Dear Marta,

Which way, and how far, does the diffusivity of interstitial Ni in silicon at 1100 K move if you change one condition?

- **(a)** Cool the crystal to 1050 K.
- **(b)** Stretch the lattice by 1 % in every direction, at unchanged jump rate.
- **(c)** Replace Ni atoms of mass 58 amu by atoms of 64 amu.

**The model.** Let each Ni atom sit on tetrahedral sites of the diamond lattice, with all neighbouring sites free. It jumps at rate $w$ to *each* of the four nearest ones, so it leaves a site at rate $4w$. With $a$ the cubic lattice constant, the jumps from one kind of site are

$$\tfrac a4(1,1,1),\quad \tfrac a4(1,-1,-1),\quad \tfrac a4(-1,1,-1),\quad \tfrac a4(-1,-1,1),$$

and from the other kind their negatives. Each has squared length $3a^2/16$. Each set sums to zero, so the next jump averages to zero whatever came before, and the cross terms in the mean square displacement vanish. After time $t$ the mean number of jumps is $4wt$, hence

$$\langle R^2\rangle = 4wt\,\frac{3a^2}{16}=\frac{3}{4}wa^2t .$$

With the convention $\langle R^2\rangle = 6Dt$,

$$D=\frac{wa^2}{8}.$$

For the rate I take $w=\nu e^{-E/k_BT}$ from classical harmonic transition state theory, with the silicon atoms held fixed. A site of isotropic stiffness $K$ and a saddle with two equal transverse stiffnesses $K_s$ give

$$\nu=\frac{K^{3/2}}{2\pi K_s\sqrt m}.$$

The stiffnesses and the barrier $E$ do not depend on the Ni mass $m$ or on $T$. My assumed parameters are $a$ = 0.54 nm, $E$ = 0.5 eV and, for the lighter atom, $\nu$ = 10¹³ s⁻¹. The numbers below are therefore the model's.

**First, by reasoning.** Cooling makes barrier crossings rarer, so $D$ falls. Stretching lengthens every jump, so $D$ rises. A heavier atom moves more slowly at the same temperature, so $D$ falls. For small changes the sizes follow from

$$\frac{dD}{D}=\frac{E}{k_BT}\frac{dT}{T}+2\,\frac{da}{a}-\frac12\frac{dm}{m},$$

where $E/k_BT$ = 5.27 at the starting temperature.

**Then, by calculation.** The starting value is $D$ = 1.87 × 10⁻⁵ cm²/s. With primes for the changed values, the full ratios are

$$\text{(a)}\; e^{-\frac{E}{k_B}\left(\frac1{T'}-\frac1T\right)},\qquad \text{(b)}\; \left(\frac{a'}{a}\right)^2,\qquad \text{(c)}\; \sqrt{\frac{m}{m'}} .$$

| Change | Small-change estimate of $\Delta D/D$ | Full result |
|---|---|---|
| (a) cooling | −24.0 % | −22.2 % |
| (b) stretch | 2 % | 2.01 % |
| (c) heavier Ni | −5.17 % | −4.80 % |

Of these three changes, cooling has the largest effect.

**A consequence for your isotope comparison.** Equating ratios (a) and (c) shows that cooling by 10.2 K lowers $D$ as much as the heavier mass does. If the heavy-isotope sample is colder by this amount, the ratio of the two diffusivities is the square of the isotope ratio. If the light-isotope sample is the colder one, the isotope effect cancels.

How much does a temperature difference between your two samples distort the isotope comparison? The plot shows the ratio of the heavy-isotope to the light-isotope diffusivity, with the warmer sample held at 1100 K, $E$ = 0.5 eV and Ni masses of 58 and 64 amu. From the pure isotope ratio of 0.952 at equal temperatures, the ratio falls if the heavy-isotope sample is colder and rises if the light-isotope sample is, reaching 0.906 and 1 respectively at a difference of 10.2 K.

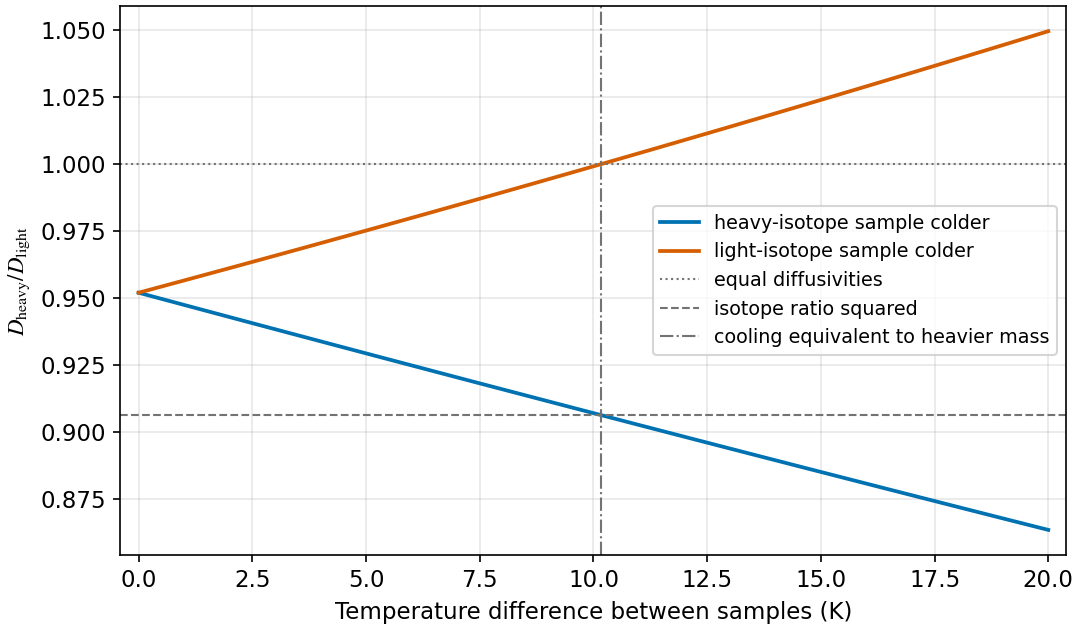

